# Voigt profile from a two-level atom

## General statement

Let $x=\omega-\omega_0$ be the angular-frequency detuning from line centre. The Voigt profile convolves a Gaussian of standard deviation $\sigma>0$ with a Lorentzian of half width at half maximum $\gamma>0$, both of unit area:

$$V(x)=\int_{-\infty}^{\infty}\frac{e^{-u^2/2\sigma^2}}{\sigma\sqrt{2\pi}}\,\frac{\gamma/\pi}{(x-u)^2+\gamma^2}\,du. \tag{1}$$

In terms of the Faddeeva function $w(z)=e^{-z^2}\operatorname{erfc}(-iz)$,

$$V(x)=\frac{\operatorname{Re}w(z)}{\sigma\sqrt{2\pi}},\qquad z=\frac{x+i\gamma}{\sigma\sqrt2}. \tag{2}$$

## Smallest model

Take an atom with levels $g,e$, mass $m$ and constant velocity $v$ along a beam of wave number $k$, held fixed across the line. With the first-order Doppler shift, the rotating-wave approximation and real Rabi frequency $\Omega$,

$$H/\hbar=-(x-kv)|e\rangle\langle e|-\tfrac{\Omega}{2}\left(|e\rangle\langle g|+|g\rangle\langle e|\right).$$

The coherence $\rho=\rho_{eg}$ is damped at a velocity-independent rate $\gamma$. To first order in $\Omega$, with the population in $g$,

$$\dot\rho=[i(x-kv)-\gamma]\rho+i\Omega/2.$$

The steady state is $\rho=i\pi\Omega S_v/2$, where

$$S_v=\frac{1}{\pi[\gamma-i(x-kv)]}=\frac1\pi\int_0^\infty e^{i(x-kv)t-\gamma t}\,dt.$$

The excitation rate is $\Omega\operatorname{Im}\rho=(\pi\Omega^2/2)\operatorname{Re}S_v$, and $\operatorname{Re}S_v$ is the Lorentzian centred at $u=kv$. For a Maxwell distribution at temperature $T$, $u$ is Gaussian with $\sigma=k\sqrt{k_BT/m}$. The thermal average $\operatorname{Re}\langle S_v\rangle$ is therefore (1).

## Closed-form solution

Since $\gamma>0$, the integrals converge absolutely and we may average before integrating over time. Using $\langle e^{-ikvt}\rangle=e^{-\sigma^2t^2/2}$ and $s=\sigma t/\sqrt2$,

$$\langle S_v\rangle=\frac{\sqrt2}{\pi\sigma}\int_0^\infty e^{-s^2+2izs}\,ds.$$

Completing the square, $-s^2+2izs=-(s-iz)^2-z^2$, gives

$$\frac{2}{\sqrt\pi}\int_0^\infty e^{-s^2+2izs}\,ds=w(z). \tag{3}$$

Hence $\langle S_v\rangle=w(z)/(\sigma\sqrt{2\pi})$, whose real part is (2). Because $\sigma$ and $\gamma$ can take any positive values, the model proves the general statement.

## Core and wings

The $s$-derivative of the integrand in (3) integrates to $-1$, which yields

$$w'=-2zw+\frac{2i}{\sqrt\pi},\qquad w(0)=1.$$

For real $z=\xi$, the integrating factor $e^{\xi^2}$ gives

$$w(\xi)=e^{-\xi^2}+\frac{2i}{\sqrt\pi}D(\xi),\qquad D(\xi)=e^{-\xi^2}\int_0^\xi e^{s^2}ds,$$

where $D$ is Dawson's integral. Thus $V$ becomes the Gaussian as $\gamma\to0$.

Repeated integration by parts in (3) gives a series in odd powers of $1/z$,

$$w\sim\frac{i}{\sqrt\pi}\left(\frac1z+\frac1{2z^3}+\dots\right),\qquad \operatorname{Im}z\ge0.$$

For $|x|\to\infty$ at fixed $\sigma$ and $\gamma$, its real part gives

$$V=\frac{\gamma}{\pi x^2}\left[1+\frac{3\sigma^2-\gamma^2}{x^2}+O(x^{-4})\right]. \tag{4}$$

## Numbers

Consider a model of aluminium atoms in a deposition chamber, with $m=$ 27 amu and $T=$ 300 K. Assume a wavelength $2\pi/k=$ 400 nm and a half width $\gamma/2\pi=$ 100 MHz, so the results belong to the model. Then $\sigma/2\pi=$ 760 MHz and $\gamma/\sigma=$ 0.132.

The table lists each profile multiplied by $\sigma$.

| $x/\sigma$ | Quadrature of (1) | Faddeeva form (2) | Gaussian | Wing $\gamma/\pi x^2$ |
|---|---|---|---|---|
| 0 | 0.36028 | 0.36028 | 0.399 | diverges |
| 1 | 0.23049 | 0.23049 | 0.242 | 0.0419 |
| 3 | 0.011636 | 0.011636 | 0.00443 | 0.00465 |
| 5 | 0.0019357 | 0.0019357 | 1.49 × 10⁻⁶ | 0.00168 |
| 10 | 4.3207 × 10⁻⁴ | 4.3207 × 10⁻⁴ | 7.69 × 10⁻²³ | 4.19 × 10⁻⁴ |

The quadrature agrees with the closed form in each row. At line centre $z=ia$, with $a=\gamma/(\sigma\sqrt2)=$ 0.0931, so damping lowers the peak to $e^{a^2}\operatorname{erfc}a=$ 0.903 times the Gaussian's. At $x=10\sigma$ the profile exceeds $\gamma/\pi x^2$ by 3.14 %, of which the correction term in (4) supplies 2.98 percentage points.

The Gaussian limit and the leading wing term of (4) describe different parts of the profile, as the plot of both against the closed form (2) shows for $\gamma/\sigma=$ 0.132, with each curve multiplied by $\sigma$. The profile stays close to the Gaussian in the core and leaves it around $x/\sigma=$ 3.0, where the Gaussian drops below $\gamma/\pi x^2$ and neither form alone is adequate. Farther out it approaches the wing from above.

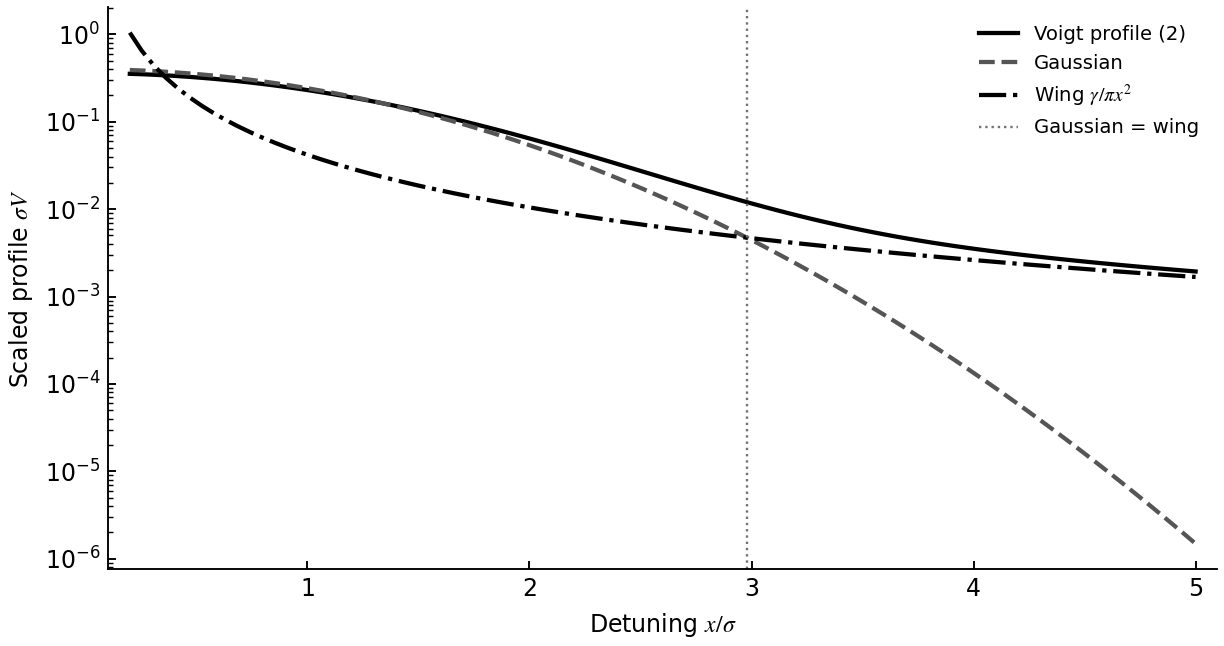

